## Does a thicker second coat flatten the step over etched first-pass lines?

I am coating ArF resist for the second exposure of a litho-etch-litho-etch sequence. The first pass left silicon oxide hard-mask lines 30 nm high, with equal lines and spaces at a pitch of 4000 nm. The dried resist should be 60 nm thick over the lines, and the coating loses 90 percent of its thickness between the levelled liquid and the dry film. My budget for the step left in the resist surface is 5 nm. What sets this step, and will a thicker coat reduce it?

---

## Answer

The step is set by the line height and by the shrinkage that happens **after the film stops flowing**:

$$\Delta = sH .$$

Here $H$ is the line height and $s$ is the fraction of local thickness lost after flow stops. Thickness above the lines cancels. It enters again if the film still flows while it shrinks.

### Where the step comes from

Call the moment when flow stops the set point. Measure height from the floor of the spaces, and let the surface at the set point be flat, at height $H+a$ with $a\ge 0$. The local thickness is $a$ over a line and $a+H$ over a space. Each column then keeps the fraction $1-s$ of its thickness, so the dried surface lies at

$$z_\text{line}=H+(1-s)a,\qquad z_\text{space}=(1-s)(a+H).$$

Subtracting gives $\Delta=z_\text{line}-z_\text{space}=sH$.

Loss before the set point does not count, because the surface is flat again when the set point is reached. For an assumed $s=0.2$, your total loss of 90 percent means that 87.5 percent of the thickness goes while the film still levels. The step is 6 nm. Inserting the total loss for $s$ would give 27 nm.

This model step exceeds your budget. Meeting it without flow requires $s\le 0.167$ at the present line height, or lines no higher than 25 nm at the assumed $s$.

### Dimensional analysis

Without flow, the inputs are two lengths and a pure number, so

$$\frac{\Delta}{H}=F\!\left(s,\frac aH\right).$$

Dimensions alone allow a dependence on $a/H$. The column balance removes it and gives $F=s$ for $a\ge0$.

Flow brings in the surface tension $\gamma$, the viscosity $\eta$, the fractional shrinkage rate $\sigma$ and the wavenumber $k=2\pi/p$ of a grating of pitch $p$. With $h_0$ the mean thickness at the set point, $H/h_0$ can replace $a/H$, and the new groups are $kh_0$ and $\gamma/(\eta\sigma h_0)$. In a thin, gently modulated film these two combine into one number, derived below:

$$G=\frac{\gamma k^4h_0^3}{3\eta\sigma}.$$

It compares the levelling rate at the set point with the shrinkage rate.

### Limits without flow

**Thickness above the lines.** For $a\ge0$ there is no correction at any order in $H/a$. Now let the liquid stand a depth $g$ below the line tops, with the tops bare and the liquid surface flat in each space. The space then holds a thickness $H-g$, and

$$\Delta=H-(1-s)(H-g)=sH+(1-s)g .$$

The step therefore has a kink at $a=0$. For equal lines and spaces, coverage requires a mean thickness of at least $H/2$ at the set point, here 15 nm.

**Incomplete levelling.** Suppose the surface over the lines is still higher by $\delta$ at the set point. The space column is then thinner by $\delta$, which gives

$$\Delta=sH+(1-s)\delta .$$

Both corrections equal the shrinkage term at the same length,

$$g_\times=\delta_\times=\frac{s}{1-s}H,$$

which is 7.50 nm here.

**Shrinkage.** As $s\to0$ the surface becomes flat, and the resist thickness differs by $H$ between space and line. As $s\to1$ the surface copies the lines. In between, the topography splits into a surface step $sH$ and a thickness difference $(1-s)H$, which are equal at $s=1/2$. Your film would be 60 nm thick over the lines and 84 nm over the spaces.

### When the film still flows

Take a Newtonian film with constant $\gamma$, $\eta$ and $\sigma$, no slip at the substrate, no shear stress at the surface, and capillary pressure as the driving pressure. Assume $(kh_0)^2\ll1$, and keep first order in the thickness modulation divided by the mean thickness. With surface height $\zeta$ and substrate height $b$, volume balance reads

$$\partial_t\zeta=-\sigma(\zeta-b)-\partial_x\!\left(\frac{\gamma \bar h^3}{3\eta}\,\partial_x^3\zeta\right).$$

The mean thickness is $\bar h=h_0u$, where $u$ falls from 1 to $1-s$ according to $\dot u=-\sigma u$. Harmonics do not couple at this order, so follow the fundamental of the grating. Let $R$ be its amplitude in the surface divided by its amplitude in the substrate. Since $\partial_x^4$ multiplies the fundamental by $k^4$,

$$u\frac{dR}{du}=(1+Gu^3)R-1,\qquad R(1)=0,$$

with the solution

$$R(u)=u\int_u^1 \exp\!\left[\frac{G(u^3-v^3)}{3}\right]\frac{dv}{v^2}.$$

The dried film has $R$ evaluated at $u=1-s$. For $G=0$ the integral gives $R=s$, the fundamental of the step law. For $G>0$ the exponential is below 1 inside the interval, so $R<s$: flow reduces the fundamental.

Equal lines and spaces also carry the odd harmonics $n$. Apply the same equation to them as a model assumption. Their ratios $R_n$ then follow from the solution for $R=R_1$ with $G$ replaced by $n^4G$, and the step from line centre to space centre is

$$\Delta=\frac{4H}{\pi}\left(R_1-\frac{R_3}{3}+\frac{R_5}{5}-\dots\right).$$

For $G=0$ every $R_n$ equals $s$, the series sums to $\pi s/4$, and $\Delta=sH$ returns. The third harmonic enters with a minus sign, so levelling it raises this step, while levelling the fundamental lowers it.

**Weak flow.** Expanding the exponential to first order in $G$ gives

$$R\simeq s\left[1-\frac{G\,s(1-s)(3-2s)}{6}\right].$$

**Strong flow.** For $G(1-s)^3\gg1$ and $Gs\gg1$, write $X=G(1-s)^3$. Balancing the large terms of the differential equation gives $R\simeq1/X$. Since $u\,dR/du\simeq-3/X$, the next order is

$$R\simeq\frac1X-\frac4{X^2}.$$

Shrinkage keeps creating topography, and capillarity holds it at this small value.

**Crossover.** The leading forms $s$ and $1/X$ meet at

$$G_\times=\frac{1}{s(1-s)^3}.$$

Its minimum over $s$ is $256/27$, at $s=1/4$. For smaller $G$ the two forms do not meet at any $s$.

### Three ranges of shrinkage at large $G$

For $G\gg1$, changing $s$ alone passes through three ranges.

1. **Small $s$.** With $u\simeq1$ the equation has constant coefficients, and $R\simeq\left[1-e^{-(1+G)s}\right]/(1+G)$. This starts as $s$ and saturates near $s\sim1/G$.
2. **Intermediate $s$.** The strong-flow form $R\simeq1/[G(1-s)^3]$ holds. It rises with $s$ because the thinning film loses mobility as $u^3$.
3. **$s$ close to 1.** Separating the $1/v^2$ part of the integral gives, to first order in $1-s$,

$$R\simeq1-(1-s)\left[1+\int_0^1\frac{1-e^{-Gv^3/3}}{v^2}\,dv\right].$$

For large $G$ the bracket tends to $\Gamma(2/3)(G/3)^{1/3}$. The surface thus returns to a copy of the lines once $1-s$ falls below a value of order $G^{-1/3}$.

### Numbers for your grating

The dry target and the assumed $s$ give $a=75$ nm and $h_0=90$ nm. The small quantities of the flow model are $(kh_0)^2=0.020$ and, for the substrate fundamental of amplitude $2H/\pi$, a ratio to $h_0$ of 0.21.

I use an assumed surface tension of 0.03 N/m, an assumed shrinkage rate of 1 s⁻¹ and, as the base case, an assumed viscosity of 100 Pa s after the set point. The other viscosities in the table are assumed too.

| $\eta$ (Pa s) | $G$ | $R$ | $R/s$ |
|---:|---:|---:|---:|
| 1000 | 0.0444 | 0.199 | 0.997 |
| 100 | 0.444 | 0.194 | 0.970 |
| 10 | 4.44 | 0.150 | 0.751 |
| 1 | 44.4 | 0.0379 | 0.190 |

In the base case the weak-flow formula predicts a reduction of $R$ by 3.1 percent. The third harmonic is levelled much further, to $R_3/s=0.227$. With the series taken through $n=7$, the step from line centre to space centre is 6.87 nm, above the value $sH=6$ nm without flow. In the last row the leading strong-flow form gives 0.0440, and its correction brings this to 0.0363.

For the assumed $s$, the crossover is at $G_\times=9.77$, where the full solution gives $R/s=0.560$ and the same series gives a step of 4.25 nm. Changing one quantity at a time from the base case puts this crossover at:

- **Viscosity:** $\eta_\times=\eta\,G/G_\times=4.54$ Pa s. Lower viscosity favours flow.
- **Pitch:** $p_\times=p\,(G/G_\times)^{1/4}=1850$ nm. Shorter pitch favours flow, and $(kh_0)^2$ is 0.094 there.
- **Mean thickness at the set point:** $h_\times=h_0\,(G_\times/G)^{1/3}=252$ nm. Thicker film favours flow, and $(kh_\times)^2$ is 0.16.

### So, will a thicker coat help?

If the film is level at the set point and then shrinks without flowing, no: once the lines are covered, extra thickness leaves $sH$ unchanged. If it flows while shrinking, a thicker coat helps once the flow levels the fundamental itself. In the base case it does not yet do so, and the step is larger than $sH$. At fixed $s$, $\eta$, $\sigma$ and pitch, a mean thickness of $h_\times=252$ nm at the set point brings the model step down to 4.25 nm, within your budget. The dried resist over the lines is then 190 nm thick instead of 60 nm. If you keep your target thickness, the routes offered by $sH$ are a lower $s$, by keeping the film mobile through more of its drying, or a lower hard mask.

The plot below shows the model step from line centre to space centre, with the series taken through $n=7$, against the dried thickness over the lines, at fixed $H=30$ nm, $p=4000$ nm, $s=0.2$, $\gamma=0.03$ N/m, $\sigma=1$ s⁻¹ and $\eta=100$ Pa s. Around your target of 60 nm the step lies above $sH$, and a slightly thicker coat does not cure it. Only a much thicker coat takes the step below $sH$ and then below your budget.

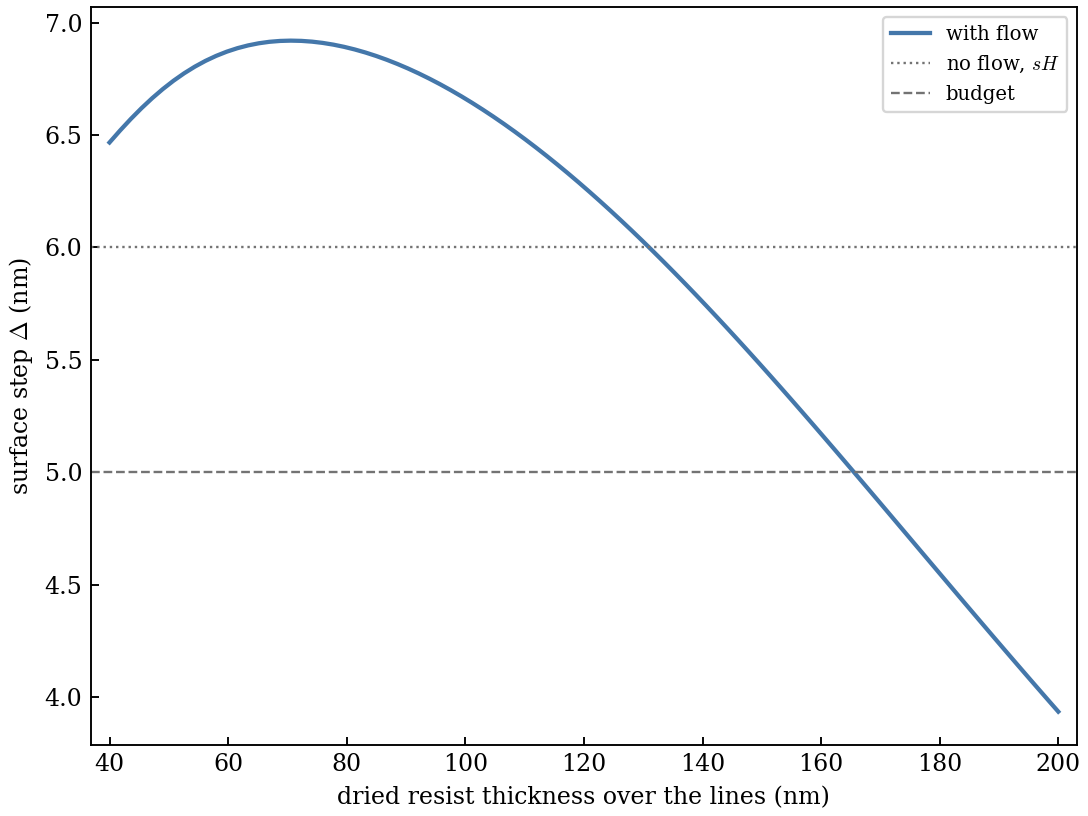

